# Stability of a step train in metal-organic growth

## Statement

A vicinal surface consists of straight, parallel monolayer steps that descend towards $+x$ and advance in that direction. Step $n$ lies at $x_n$. Its lower terrace, ahead of it, has width $\ell_n=x_{n+1}-x_n$; its upper terrace, behind it, has width $\ell_{n-1}$. The premises are:

1. The metal-organic precursor releases group-III adatoms uniformly at a constant rate $F$, in monolayers per unit time. The group-V supply does not limit their incorporation.
2. Adatoms do not desorb or nucleate islands. Each joins, without delay, one of the two steps bounding its terrace.
3. A step receives the fraction $f_L$ of the atoms deposited on its lower terrace and the fraction $f_U$ of those deposited on its upper terrace. The fractions are independent of width, and $f_L+f_U=1$.
4. Steps have no other interaction, and all widths are positive.

A modulation of the widths about their mean $\ell$, proportional to $e^{ikn+\lambda t}$ with phase $k$ per step ($-\pi<k\le\pi$), then has

$$\lambda(k)=-F(f_L-f_U)(1-\cos k)+iF\sin k. \tag{1}$$

The real part is the growth rate of the amplitude. With the bias $b=f_L-f_U$, every mode with $k\ne0$ decays for $b>0$, keeps its amplitude for $b=0$ and grows for $b<0$. **Steps bunch when they are fed predominantly from their upper terraces.**

## Equation of motion

Per unit step length, a terrace of width $\ell_n$ collects enough atoms to cover an area $F\ell_n$ per unit time. Step $n$ therefore moves with velocity

$$\dot x_n=F(f_L\ell_n+f_U\ell_{n-1}).$$

Subtracting the velocities of neighbouring steps gives

$$\dot\ell_n=F\,(f_L\ell_{n+1}-b\,\ell_n-f_U\ell_{n-1}). \tag{2}$$

This equation is linear, so its solutions hold at finite amplitude as long as premise 4 is met.

## Smallest model: two steps

Let the pattern repeat after $N$ steps, forming a ring of fixed length $N\ell$. For $N=1$ the single width cannot change, so $N=2$ is the smallest ring that can bunch. Its velocities are

$$\dot x_0=F(f_L\ell_0+f_U\ell_1),\qquad \dot x_1=F(f_L\ell_1+f_U\ell_0).$$

Write $\ell_0=\ell+d$ and $\ell_1=\ell-d$. Then $\dot d=\dot x_1-\dot x_0=-2Fb\,d$, and

$$d(t)=d_0\,e^{-2Fbt}. \tag{3}$$

For $b<0$ and $0<d_0<\ell$, the step with the wide terrace behind it is the faster one and closes the narrow terrace ahead of it. The two steps meet when $d=\ell$, at a time $t_c$ corresponding to a deposit of

$$\Theta_c=Ft_c=\frac{\ln(\ell/d_0)}{2|b|} \tag{4}$$

monolayers. Premise 4 ends the solution there. For $b>0$ the same step is the slower one, and the widths equalise.

## Three steps

The next ring adds an oscillation. For the vector of widths $\boldsymbol\ell=(\ell_0,\ell_1,\ell_2)^T$, Eq. (2) reads $\dot{\boldsymbol\ell}=FM\boldsymbol\ell$ with

$$M=\begin{pmatrix}-b&f_L&-f_U\\-f_U&-b&f_L\\f_L&-f_U&-b\end{pmatrix}.$$

Using $f_Lf_U=(1-b^2)/4$, the characteristic polynomial is

$$\det(\mu\mathbb 1-M)=\mu\left[\left(\mu+\tfrac32b\right)^2+\tfrac34\right].$$

The zero root belongs to the uniform train. The other two give

$$\lambda=F\mu=-\tfrac32Fb\pm i\tfrac{\sqrt3}{2}F. \tag{5}$$

## General proof and comparison

Inserting $\ell_n=\ell+a\,e^{ikn+\lambda t}$ into Eq. (2) gives

$$\lambda=F\left[f_L(e^{ik}-1)+f_U(1-e^{-ik})\right].$$

The real part is $-F(f_L-f_U)(1-\cos k)$ and the imaginary part is $F(f_L+f_U)\sin k=F\sin k$, which proves Eq. (1). On a ring, the $N$ phases $k=2\pi m/N$ with integer $m$ form a complete set of modes, so the criterion covers any initial pattern.

At $k=\pi$, Eq. (1) gives $\lambda=-2Fb$, the exponent of Eq. (3). At $k=\pm2\pi/3$ it gives Eq. (5). Since $1-\cos k$ is largest at $k=\pi$, the two-step ring contains the fastest-growing mode of an unstable train.

How much more slowly do the other modes grow or decay? The plot shows $\operatorname{Re}\lambda/F$ from Eq. (1), which is even in $k$, for $b=0$ and for $b=\pm$0.154, the biases of the numerical example below. The sign of $b$ decides the stability of all modes with $k\ne0$ at once, while the magnitude of the rate falls from $2|b|F$ for the two-step ring to $3/4$ of that for the three-step ring and vanishes as $k\to0$.

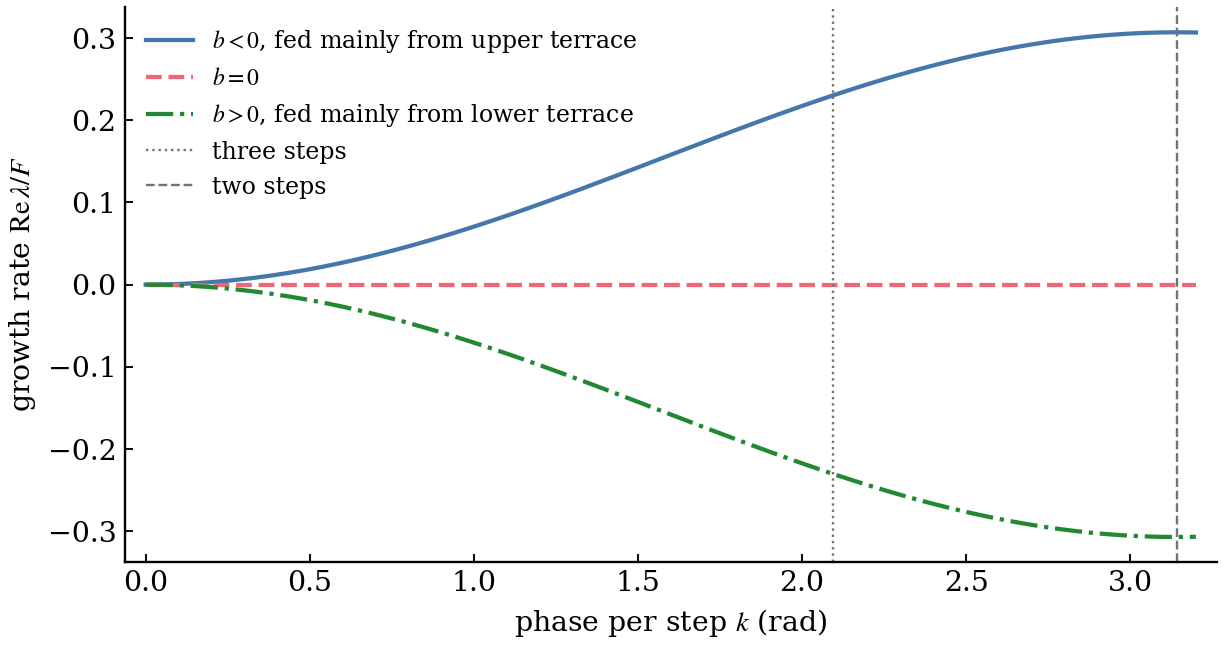

## Numerical example

Consider a model of vicinal AlAs(001) growing at low temperature. Each terrace is treated as a single reservoir with a uniform, quasi-stationary aluminium adatom coverage $\theta$. It feeds its two steps at rates $\kappa_L\theta$ and $\kappa_U\theta$, where $\kappa_L$ and $\kappa_U$ are the attachment velocities from the lower and upper side of a step.

The balance $F\ell_n=(\kappa_L+\kappa_U)\theta$ gives $f_{L,U}=\kappa_{L,U}/(\kappa_L+\kappa_U)$, in agreement with premise 3. Assume $\kappa_{L,U}=\kappa_0\exp(-E_{L,U}/k_BT)$, with a common prefactor $\kappa_0$ and attachment barriers $E_L$ and $E_U$. Then

$$b=\tanh\frac{\Delta E}{2k_BT},\qquad \Delta E=E_U-E_L. \tag{6}$$

Take $T$ = 750 K, $F$ = 0.5 monolayers per second, $\ell$ = 50 nm and $d_0$ = 5 nm. The barrier difference is an assumed parameter, $|\Delta E|$ = 20 meV, and both signs are considered; the results are those of the model.

For $\Delta E<0$, the fractions are $f_L$ = 0.423 and $f_U$ = 0.577, so $b$ = −0.154. The rates are:

| Ring | $k$ | Growth rate of ring (1/s) | $\operatorname{Re}\lambda$, Eq. (1) (1/s) | Angular frequency of ring (1/s) | $\operatorname{Im}\lambda$, Eq. (1) (1/s) |
|---|---|---|---|---|---|
| Two steps | $\pi$ | 0.154 | 0.154 | 0 | 0 |
| Three steps | $2\pi/3$ | 0.115 | 0.115 | 0.433 | 0.433 |

By Eq. (4), the steps of the two-step ring meet after 7.50 monolayers, or 15.0 s. For $\Delta E>0$ the growth rates change sign, and the same deposit reduces $d$ from 5 nm to 0.50 nm.

By Eq. (6), cooling at fixed $\Delta E$ increases $|b|$ without changing its sign. The unstable two-step ring thus pairs after a smaller deposit at lower temperature: 7.50 monolayers at 750 K, against 9.97 monolayers at 1000 K.